# Gaussian depletion in a radial-flow nitride reactor: what sets its limits?

**Question**

I am modelling silicon nitride deposition from dilute dichlorosilane in excess ammonia. Gas enters at the inner radius of a flat annular susceptor and flows outward beneath a parallel plate. The susceptor is the one reacting face. My numbers are:

- inner radius 30 mm, outer radius 150 mm, gap 10 mm
- 1050 K, 300 Pa, total feed 0.0015 mol/s
- 1 percent dichlorosilane by mole, the rest ammonia

With constant volumetric flow $Q$ and a surface rate constant $k$, I find a concentration that falls as a Gaussian in $r$. Which dimensionless numbers control this law? What replaces it when each of them becomes small or large, and where does my reactor sit?

---

**Answer**

The law is

$$
c(r)=c_0\exp\!\left[-\frac{\pi k\,(r^2-r_0^2)}{Q}\right],\qquad c_0=c(r_0).
$$

Four things control it: the ratio of surface consumption to flow, the ratio of radial convection to radial diffusion, the ratio of surface reaction to diffusion across the gap, and the dilution. I take them in turn, after fixing the conventions.

## Model and conventions

The state is steady, and temperature and pressure are uniform. $Q$ is the volumetric flow at reactor conditions, $k$ is a velocity, and the consumption per unit area is $kc$. Ammonia is in excess, so its concentration is folded into $k$. Complete conversion of the dichlorosilane would use 1.35% of the ammonia, by the reaction

$$
3\,\mathrm{SiH_2Cl_2}+4\,\mathrm{NH_3}\to\mathrm{Si_3N_4}+6\,\mathrm{HCl}+6\,\mathrm{H_2}.
$$

Three parameters are assumed for this model: $k=$ 10 cm/s, a dichlorosilane diffusivity $D=$ 300 cm²/s at the stated temperature and pressure, and a film with 4.0 × 10²² silicon atoms per cm³. The rates and crossovers below are therefore the model's.

For an ideal gas with molar feed $\dot N$, $Q=\dot N R_gT/p$, where $R_g$ is the gas constant. This gives $Q=$ 0.0437 m³/s.

## Where the Gaussian comes from

Take a ring of width $dr$. If the gap is well mixed in height and radial diffusion is dropped, the loss of reactant from the stream equals the consumption on the ring:

$$
Q\,dc=-k\,c\,2\pi r\,dr .
$$

Integration from $r_0$ gives the law above. The gap height $H$ has cancelled: a wider gap slows the gas and increases its volume per unit area by the same factor.

Define a depletion length and a scaled area,

$$
\ell=\sqrt{\frac{Q}{\pi k}},\qquad \xi=\frac{r^2-r_0^2}{\ell^2},
$$

so that $c=c_0e^{-\xi}$. The concentration is Gaussian in radius but exponential in the area already passed. Here $\ell=$ 373 mm.

## Dimensional analysis

The quantities $r,r_0,H,k,Q,D$ contain two dimensions, length and time. Six quantities thus leave four independent groups, which can be chosen as

$$
\frac{r}{r_0},\qquad \frac{r_0}{\ell},\qquad
P=\frac{Q}{2\pi HD},\qquad \beta=\frac{kH}{D}.
$$

$P$ is a radial Péclet number. It does not depend on $r$, because the gas speed falls as $1/r$ while the length over which diffusion competes grows as $r$. The Gaussian is the limit $P\to\infty$, $\beta\to0$ at fixed $\xi$. Dilution adds a fifth number, $\varepsilon$, defined below.

For a susceptor ending at $r_1$, the two radii combine into a Damköhler number,

$$
\mathrm{Da}=\xi(r_1)=\frac{\pi k(r_1^2-r_0^2)}{Q},
$$

which is 0.155 here.

## Small and large Da: uniformity against gas use

The fraction of dichlorosilane consumed is $X_1=1-e^{-\mathrm{Da}}$. The growth rate is proportional to $c$, so its half-range nonuniformity is

$$
U=\frac{c_0-c(r_1)}{c_0+c(r_1)}=\tanh\frac{\mathrm{Da}}2 .
$$

Equal steps in $\xi$ are equal areas, so the area-averaged rate divided by the inlet rate is

$$
M=\frac1{\mathrm{Da}}\int_0^{\mathrm{Da}}e^{-\xi}d\xi=\frac{1-e^{-\mathrm{Da}}}{\mathrm{Da}} .
$$

**Small Da.** Expanding the exponentials gives

$$
X_1=\mathrm{Da}-\frac{\mathrm{Da}^2}{2}+\dots,\quad
U=\frac{\mathrm{Da}}2-\frac{\mathrm{Da}^3}{24}+\dots,\quad
M=1-\frac{\mathrm{Da}}2+\dots
$$

**Large Da.** Now $X_1\to1$ and $M\to1/\mathrm{Da}$, both with relative correction $-e^{-\mathrm{Da}}$, while $U=1-2e^{-\mathrm{Da}}+\dots$. The total deposition is then set by the feed and no longer by $k$.

The leading forms $M=1$ and $M=1/\mathrm{Da}$ meet at $\mathrm{Da}=1$, which I take as the crossover.

Eliminating Da gives a trade-off without any reactor dimension:

$$
X_1=\frac{2U}{1+U}.
$$

Within the Gaussian model, uniformity and gas use cannot be chosen separately.

$\mathrm{Da}$ is varied in the plot, which shows $X_1$, $U$ and $M$ from the Gaussian law; no other parameter enters these curves. Gas use and nonuniformity rise together while the mean rate falls, and the curves of $X_1$ and $M$ cross at the crossover $\mathrm{Da}=1$. The reactor, at $\mathrm{Da}=$ 0.155, lies on the weak-depletion side, where $M$ is still 0.926.

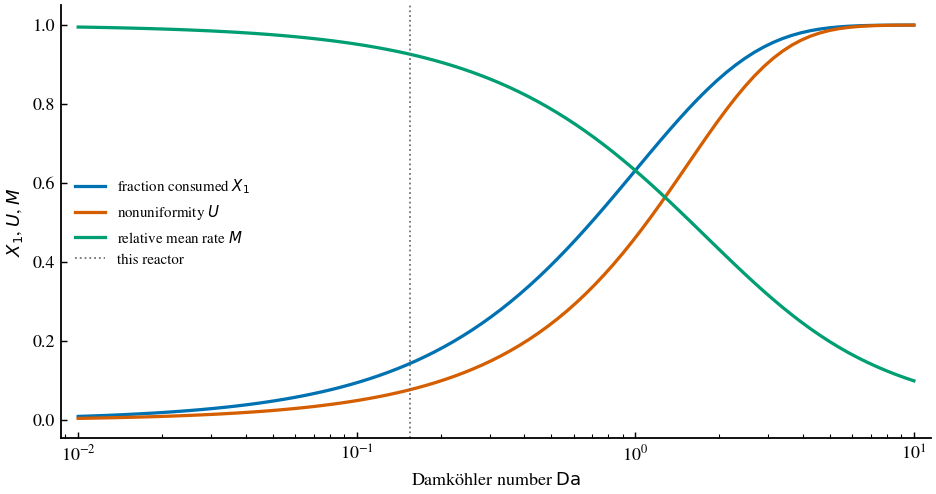

In numbers, $U=$ 7.76% and $X_1=$ 14.4%. Each consumed dichlorosilane molecule supplies one silicon atom, so the growth rate is $kc$ divided by the silicon density of the film, with $c$ as a number density. It falls from 0.517 nm/s at the inner edge to 0.443 nm/s at the outer edge.

## Small and large inlet radius: two shapes of depletion

Let the reacting face extend outward without bound, and write $y=r-r_0$. Then

$$
\frac{c}{c_0}=\exp\!\left[-\frac{2r_0y+y^2}{\ell^2}\right].
$$

The term linear in $y$ dominates for $y\ll2r_0$, and the quadratic term for $y\gg2r_0$. To see which one governs the bulk of the deposit, compute the mean distance from the inlet at which a molecule is consumed. Since $c/c_0$ is the probability of surviving to $y$,

$$
\bar y=\int_0^\infty \frac{c}{c_0}\,dy
=\frac{\sqrt\pi}{2}\,\ell\,e^{a^2}\operatorname{erfc}a,\qquad a=\frac{r_0}{\ell}.
$$

The two limits are

$$
\bar y=\ell\left(\frac{\sqrt\pi}{2}-a+\dots\right)\quad(a\ll1),\qquad
\bar y=\frac{\ell^2}{2r_0}\left(1-\frac{1}{2a^2}+\dots\right)\quad(a\gg1).
$$

For a small inlet the depletion is a Gaussian of width $\ell\propto Q^{1/2}$. For a large inlet it is a simple exponential of length $Q/(2\pi kr_0)\propto Q$, as in a straight channel of width $2\pi r_0$. The leading forms meet at $a=1/\sqrt\pi$.

Here $a=$ 0.0805, on the Gaussian side. The mean distance on an unbounded face would be 302 mm. This exceeds the 120 mm width of the susceptor.

## Large and small P: radial diffusion

Keep the gap well mixed in height but restore radial diffusion. The outward flow of reactant is $Qc-2\pi rHD\,c'$, where a prime means $d/dr$, and the ring balance becomes

$$
Qc'-2\pi HD\,(rc')'=-2\pi rkc .
$$

**Large P.** Take first an unbounded face. Put the Gaussian slope $c'=-2rc/\ell^2$ into the diffusion term. Then

$$
\frac{c'}{c}=-\frac{2r}{\ell^2}+\frac1P\left(-\frac{4r}{\ell^2}+\frac{4r^3}{\ell^4}\right)+\dots
$$

Integrating with $c(r_0)=c_0$ held fixed gives

$$
\ln\frac{c}{c_0}=-\xi\left[1+\frac1P\left(2-\frac{r^2+r_0^2}{\ell^2}\right)+\dots\right].
$$

Diffusion steepens the total drop while $r^2+r_0^2<2\ell^2$ and weakens it farther out.

Now let the reacting face end at $r_1$, with the gap continuing over an inert surface. Without consumption the balance has the solutions $c=\text{const}$ and $c\propto r^P$. Beyond $r_1$ the bounded one is the constant, so $c'(r_1)=0$. Just inside $r_1$, a term proportional to $(r/r_1)^P$ cancels the Gaussian slope. To first order in $1/P$ this term raises $\ln c(r_1)$ by $2r_1^2/(\ell^2P)$. Together with the unbounded-face result, the exponent at the outer edge becomes

$$
-\ln\frac{c(r_1)}{c_0}=\mathrm{Da}\left[1-\frac1P\left(\frac{2r_0^2}{r_1^2-r_0^2}+\frac{r_1^2+r_0^2}{\ell^2}\right)+\dots\right].
$$

**Small P.** Divide the balance by $-2\pi rHD$ to obtain

$$
c''+\frac{1-P}{r}c'=\kappa^2c,\qquad \kappa^2=\frac{k}{HD}=\frac{2P}{\ell^2}.
$$

On an unbounded face, the solution that decays outward is

$$
\frac{c}{c_0}=\left(\frac r{r_0}\right)^{P/2}\frac{K_{P/2}(\kappa r)}{K_{P/2}(\kappa r_0)},
$$

with $K$ the modified Bessel function. $K_\nu$ is even in $\nu$, so replacing $K_{P/2}$ by $K_0$ causes an error of order $P^2$. Pure diffusion thus gives a ratio of $K_0$ functions, and a weak flow multiplies it by $(r/r_0)^{P/2}$.

**Crossover.** At $P=1$ the first-derivative term vanishes and $c=c_0e^{-\kappa(r-r_0)}$. This simple exponential marks the handover.

There is also a crossover in radius at large $P$. The Gaussian's logarithmic slope grows as $2r/\ell^2$, whereas the Bessel solution's slope tends to $\kappa$. The two are equal at $r_\times=\ell\sqrt{P/2}$. In this reactor $P=$ 23.2 and $r_\times=$ 1.27 m, outside the susceptor.

## Small and large β: mixing across the gap

**Small β.** Let $\zeta$ run from 0 at the inert plate to 1 at the reacting face, and let $F(\zeta)$ be the fraction of the flow between the plate and height $\zeta$. Beyond the entry region, all streamlines lose concentration at the same rate to leading order. The diffusive flux towards the face at height $\zeta$ is then $kc_sF(\zeta)$, where $c_s$ is the concentration at the face. Hence

$$
c(\zeta)-c_s=\beta c_s\int_\zeta^1F(\zeta')\,d\zeta' .
$$

Average this with the flow weight $dF/d\zeta$ and integrate by parts. The flow-averaged concentration $\bar c$ obeys

$$
\bar c-c_s=g\beta c_s,\qquad g=\int_0^1F^2\,d\zeta .
$$

The ring balance therefore keeps its form for $\bar c$, with

$$
k_{\rm eff}=k(1-g\beta+\dots).
$$

For a gas speed uniform in height, $F=\zeta$ and $g=1/3$. For a parabolic profile with no slip on either face, $F=3\zeta^2-2\zeta^3$ and $g=13/35$. I use the parabolic value for the reactor.

**Large β.** Take the uniform speed, for which the limit is elementary. With $A=\pi(r^2-r_0^2)$ and $z=H\zeta$, diffusion across the gap obeys

$$
\frac QH\frac{\partial c}{\partial A}=D\frac{\partial^2c}{\partial z^2}.
$$

The slowest-decaying mode is $\cos(\mu z/H)\,e^{-k_{\rm eff}A/Q}$. The reaction condition $-D\,\partial c/\partial z=kc$ at $z=H$ gives

$$
k_{\rm eff}=\frac{D\mu^2}{H},\qquad \mu\tan\mu=\beta,\qquad 0<\mu<\frac\pi2 .
$$

For large $\beta$, set $\mu=\pi/2-\delta$. Then $\delta\simeq\pi/(2\beta)$ and

$$
k_{\rm eff}=\frac{\pi^2D}{4H}\left(1-\frac2\beta+\dots\right).
$$

Beyond the entry region, where only the slowest-decaying mode remains, the depletion is still Gaussian in $r$, but its strength is now set by $D/H$ instead of $k$, and the gap height has returned. The leading forms $k$ and $\pi^2D/4H$ meet at $\beta=\pi^2/4$. Here $\beta=$ 0.0333.

## Dilution: when Q is not constant

Three dichlorosilane and four ammonia molecules become twelve gas molecules, a gain of $5/3$ per dichlorosilane consumed. With inlet mole fraction $x_0$ and local conversion $X$, the flow is

$$
Q(X)=Q(1+\varepsilon X),\qquad \varepsilon=\frac{5x_0}{3},
$$

where $Q$ without an argument is the inlet value. The concentration is $c=c_0(1-X)/(1+\varepsilon X)$, and the balance gives

$$
\frac{dX}{d\xi}=\frac{1-X}{1+\varepsilon X}
\quad\Rightarrow\quad
\xi=-(1+\varepsilon)\ln(1-X)-\varepsilon X .
$$

To first order in $\varepsilon$,

$$
\ln\frac{c}{c_0}=-\xi+\varepsilon\left[\xi-2(1-e^{-\xi})\right].
$$

At small $\xi$ the bracket is $-\xi$: the added gas dilutes the reactant. At large $\xi$ it is $\xi-2$: the faster stream carries reactant farther. The sign changes at $\xi=$ 1.59. This calculation keeps $k$ fixed and requires $\varepsilon\ll1$ and $\varepsilon\xi\ll1$. At larger $\varepsilon$ the implicit relation for $X$ replaces the expansion.

## Where this reactor sits

| Number | Value | Crossover | Regime |
|---|---:|---:|---|
| $\mathrm{Da}$ | 0.155 | 1 | weak depletion |
| $r_0/\ell$ | 0.0805 | $1/\sqrt\pi$ | small inlet |
| $P$ | 23.2 | 1 | convection-led |
| $\beta$ | 0.0333 | $\pi^2/4$ | reaction-limited |

The corrections change the exponent Da of the flow-averaged concentration at the outer edge by these relative amounts. The diffusion entry uses the result for a face ending at $r_1$.

| Cause | Relative change of exponent |
|---|---:|
| radial diffusion | −1.09% |
| finite mixing in height | −1.24% |
| gas expansion | 1.42% |

Gas expansion makes the largest change in this exponent. First-order changes add, so it becomes 0.154.

The growth rate follows the face concentration $c_s$. Let the gas enter with concentration $c_0$ at every height, so that $c_s=c_0$ at the inner edge, and let the outer edge lie beyond the entry region, so that $c_s=\bar c\,(1-g\beta+\dots)$ there. To first order this adds $g\beta$ to the logarithm of the ratio of inner to outer growth rate, which becomes 0.166. The nonuniformity is the hyperbolic tangent of half this logarithm, 8.30%.

## Scaling rules

**Feed.** At fixed temperature, pressure and geometry, $\mathrm{Da}\propto1/\dot N$ and $P\propto\dot N$. Their product,

$$
\mathrm{Da}\,P=\frac{k(r_1^2-r_0^2)}{2HD},
$$

is independent of the feed. If it exceeds 1, lowering the feed reaches strong depletion before it reaches diffusion-led transport. Here it is 3.60, so depletion comes first.

For a target $U=$ 2%, the Gaussian law requires $\mathrm{Da}=2\operatorname{artanh}U$. That means a feed of 0.00583 mol/s, with 3.92% of the dichlorosilane consumed.

**Pressure.** Hold $\dot N$, $T$ and $k$ fixed. Then $Q\propto1/p$, and Chapman–Enskog theory for a dilute gas gives $D\propto1/p$. Consequently

$$
\mathrm{Da}\propto p,\qquad \beta\propto p,\qquad P\propto p^0 .
$$

Raising the pressure brings $\mathrm{Da}=1$ at 1930 Pa and $\beta=\pi^2/4$ at 2.22 × 10⁴ Pa. Strong depletion therefore arrives before the transport limit across the gap.

**Size.** Multiply both radii by $s$ at fixed $k$, $D$ and $H$. Keeping Da fixed requires $Q\propto s^2$, which also raises $P$ as $s^2$ and leaves $\beta$ unchanged. The relative shape $c(r/r_1)/c_0$ of the Gaussian law is then preserved, and the diffusion correction falls as $1/s^2$.